# Output-low level of a pseudo-NMOS inverter

A pseudo-NMOS inverter has an n-channel driver between output and ground and a p-channel load between output and supply $V_{DD}$. The load's gate is grounded, so the load conducts even when the output should be low. The output-low level $V_{OL}$ is the output voltage at which the driver, with its gate at $V_{DD}$, carries exactly the load current.

**Premises and conventions**

- Both transistors follow the long-channel square law, with no channel-length modulation and no current below threshold.
- Each source is tied to its body. The thresholds are $V_T$ for the driver and $-V_T$ for the load, with $0<V_T<V_{DD}$.
- The transconductance parameter is $k=\mu C_{ox}W/L$, so the saturation current carries a factor $k/2$. The driver has $k_n$ and the load $k_p$, with $k_n>k_p$.
- The output drives gates that draw no direct current.
- $U=V_{DD}-V_T$ denotes the overdrive, and $V$ the output voltage.

## Problem 1: The current law

A channel of width $W$ and length $L$ has mobile charge per area $C_{ox}(V_{ov}-\phi)$, where $V_{ov}=V_{GS}-V_T>0$ and $\phi$ is the channel potential relative to the source. Find the drift current as a function of $V_{DS}$ and the voltage at which it saturates.

**Solution.** The current is the same at each position $x$ along the channel:

$$I=\mu W C_{ox}(V_{ov}-\phi)\frac{d\phi}{dx}.$$

Integrating over $x$ from 0 to $L$, and over $\phi$ from 0 to $V_{DS}$, gives

$$I=k\int_0^{V_{DS}}(V_{ov}-\phi)\,d\phi
=k\left(V_{ov}V_{DS}-\tfrac12V_{DS}^2\right),\qquad V_{DS}\le V_{ov}.$$

This is the triode law. Its slope $k(V_{ov}-V_{DS})$ falls to zero at $V_{DS}=V_{ov}$, where the current is $kV_{ov}^2/2$. The square-law model holds the current at this value for larger $V_{DS}$. Both regions fit in one expression:

$$I=k\left(V_{ov}m-\tfrac12m^2\right),\qquad m=\min(V_{DS},V_{ov}).$$

For the p-channel device the same law holds with $V_{SD}$ in place of $V_{DS}$ and $V_{ov}=V_{SG}-V_T$.

## Problem 2: The two currents at the output

The input is at $V_{DD}$. Write the driver current $I_n$ and the load current $I_p$ as functions of $V$, and find where the load is saturated.

**Solution.** The driver has $V_{GS}=V_{DD}$ and $V_{DS}=V$. The load has $V_{SG}=V_{DD}$ and $V_{SD}=V_{DD}-V$. Since the threshold magnitudes are equal, both overdrives are $U$.

The load is saturated when $V_{DD}-V\ge U$, which is the condition

$$V\le V_T.$$

In that range

$$I_p=\tfrac12k_pU^2.$$

The driver is in its triode region for $V\le U$, where

$$I_n=k_n\left(UV-\tfrac12V^2\right).$$

A low output therefore pairs a saturated load with a triode driver, provided that the solution satisfies both inequalities.

## Problem 3: The balance and its root

Assume a saturated load and a triode driver. Solve $I_n=I_p$ for the output voltage, and justify the choice of root.

**Solution.** Setting the currents equal and dividing by $k_nU^2/2$ gives, with $y=V/U$ and $r=k_p/k_n$,

$$y^2-2y+r=0,\qquad y=1\pm\sqrt{1-r}.$$

The triode law requires $y\le1$. Since $0<r<1$, the upper root violates this and the lower root satisfies it. Hence

$$\boxed{V_{OL}=(V_{DD}-V_T)\left[1-\sqrt{1-\frac{k_p}{k_n}}\right]}$$

The quadratic also gives $r=y(2-y)$, which turns the result into a sizing rule:

$$\frac{k_n}{k_p}=\frac{U^2}{V_{OL}\,(2U-V_{OL})}.$$

## Problem 4: When the load is really saturated

Find the condition on $k_n/k_p$ that makes the assumption of Problem 3 consistent. Show that the operating point is then unique, and find what the condition means for a following identical inverter.

**Solution.** Consistency requires $V_{OL}\le V_T$. There are two cases.

- If $V_T\ge U$, then $V_{OL}<U\le V_T$, and the condition holds for every $k_n>k_p$.
- If $V_T<U$, note that $V_{OL}$ falls as $k_n/k_p$ rises. The limiting ratio follows from the sizing rule with $V_{OL}=V_T$:

$$\frac{k_n}{k_p}\ge\frac{U^2}{V_T(2U-V_T)}.$$

For uniqueness, consider $I_n-I_p$ for $0\le V\le V_{DD}$. As $V$ rises, $I_n$ never falls and $I_p$ never rises. Below $V=U$, $I_n$ rises strictly. The difference therefore rises strictly through zero at $V_{OL}<U$ and cannot return to zero at a higher voltage.

If the ratio is below the limit in the second case, then $I_n<I_p$ at $V=V_T$. The crossing then lies above $V_T$, the load is in its triode region, and the boxed formula does not apply.

Now let the output drive an identical inverter. If $V_{OL}\le V_T$, the next driver carries no current. Its load, which has overdrive $U>0$, must then also carry none, and this requires $V_{SD}=0$. The next output is therefore $V_{DD}$. With equal threshold magnitudes, one inequality thus ensures both that the load is saturated and that the next stage restores a full high level.

## Problem 5: The strong-driver limit

Find the leading form of $V_{OL}$ for $k_n\gg k_p$, interpret it as a resistor circuit, and find its error.

**Solution.** Multiplying and dividing by $1+\sqrt{1-r}$ gives

$$V_{OL}=\frac{Ur}{1+\sqrt{1-r}}.$$

As $r\to0$ the denominator tends to 2, so

$$V_{OL}\approx V_{lin}=\frac{(V_{DD}-V_T)\,k_p}{2k_n}.$$

The same estimate follows from dropping $V^2/2$ in the triode law. The driver is then a resistor $1/(k_nU)$, and the load current $k_pU^2/2$ flowing through it produces the voltage $V_{lin}$.

For the error, use $r=y(2-y)$ with $y=V_{OL}/U$:

$$V_{lin}=\frac{Ur}{2}=V_{OL}\left(1-\frac{V_{OL}}{2U}\right),
\qquad
\frac{V_{OL}-V_{lin}}{V_{OL}}=\frac{V_{OL}}{2U}.$$

The linear estimate is too low, by a fraction equal to half of $V_{OL}/U$.

## Problem 6: A 5 V inverter with a ratio of 4

A model inverter has $V_{DD}$ = 5 V, $k_n/k_p$ = 4 and an assumed threshold magnitude $V_T$ = 1 V.

1. Check that the load is saturated.
2. Find $V_{OL}$ and compare it with the linear estimate.
3. Find the ratio that would lower $V_{OL}$ to 0.25 V.

**Solution.**

**1. Region check.** The overdrive is $U$ = 4 V, which exceeds $V_T$, so the second case of Problem 4 applies. The smallest permitted ratio is 2.29. The ratio of 4 exceeds it, and the load is saturated.

The region check is illustrated by plotting the output voltage against $k_n/k_p$ at $V_{DD}$ = 5 V and $V_T$ = 1 V, once from the full current balance and once from the boxed formula. The two curves coincide from the ratio 2.29 upwards, where the output is at or below $V_T$. At smaller ratios the load is in its triode region, and the boxed formula gives too high a voltage.

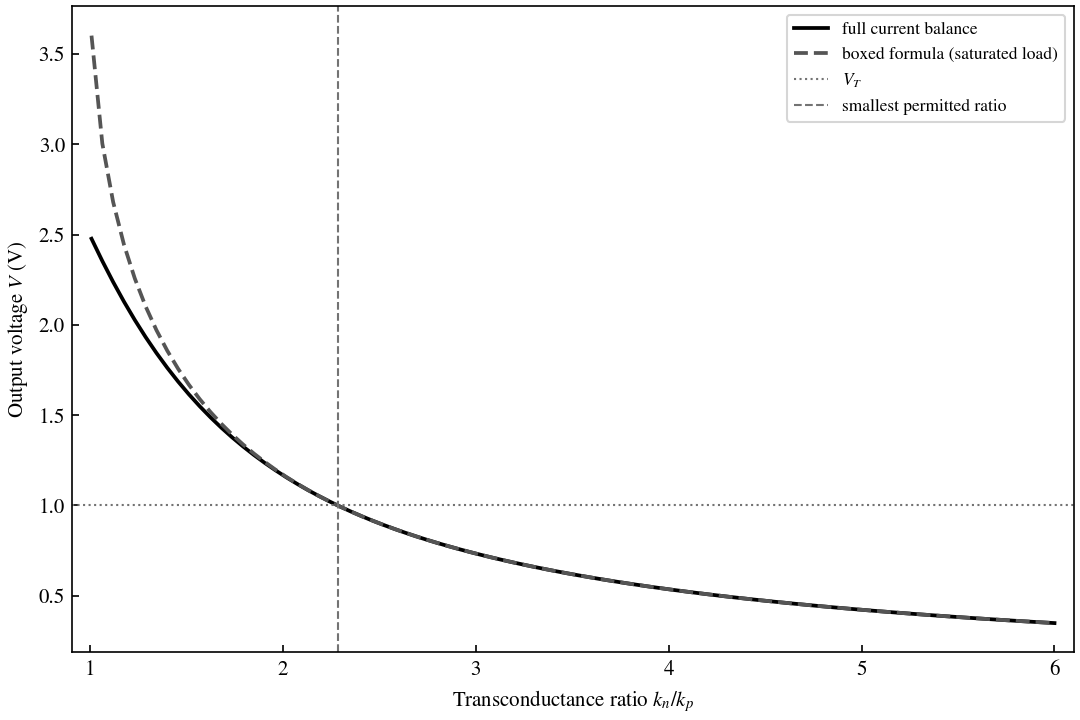

**2. Output level.** The boxed formula gives

| Quantity | Value |
|---|---|
| $V_{OL}$ | 0.536 V |
| Linear estimate $V_{lin}$ | 0.500 V |
| Shortfall of the estimate, $V_{OL}/(2U)$ | 6.70 % |
| Distance below the next threshold, $V_T-V_{OL}$ | 0.464 V |

Substitution back into the current laws confirms the balance. The driver gives $I_n/k_p$ = 8 V², and the load gives $I_p/k_p=U^2/2$ = 8 V².

**3. Resizing.** The target lies below $V_T$, so the load remains saturated and the sizing rule applies. It gives $k_n/k_p$ = 8.26. At fixed $k_p$, the driver's $k_n$ must be multiplied by 2.06.

For the original ratio of 4, the output-low level of this model inverter is **0.536 V**. It lies below the assumed threshold, so an identical following driver is off.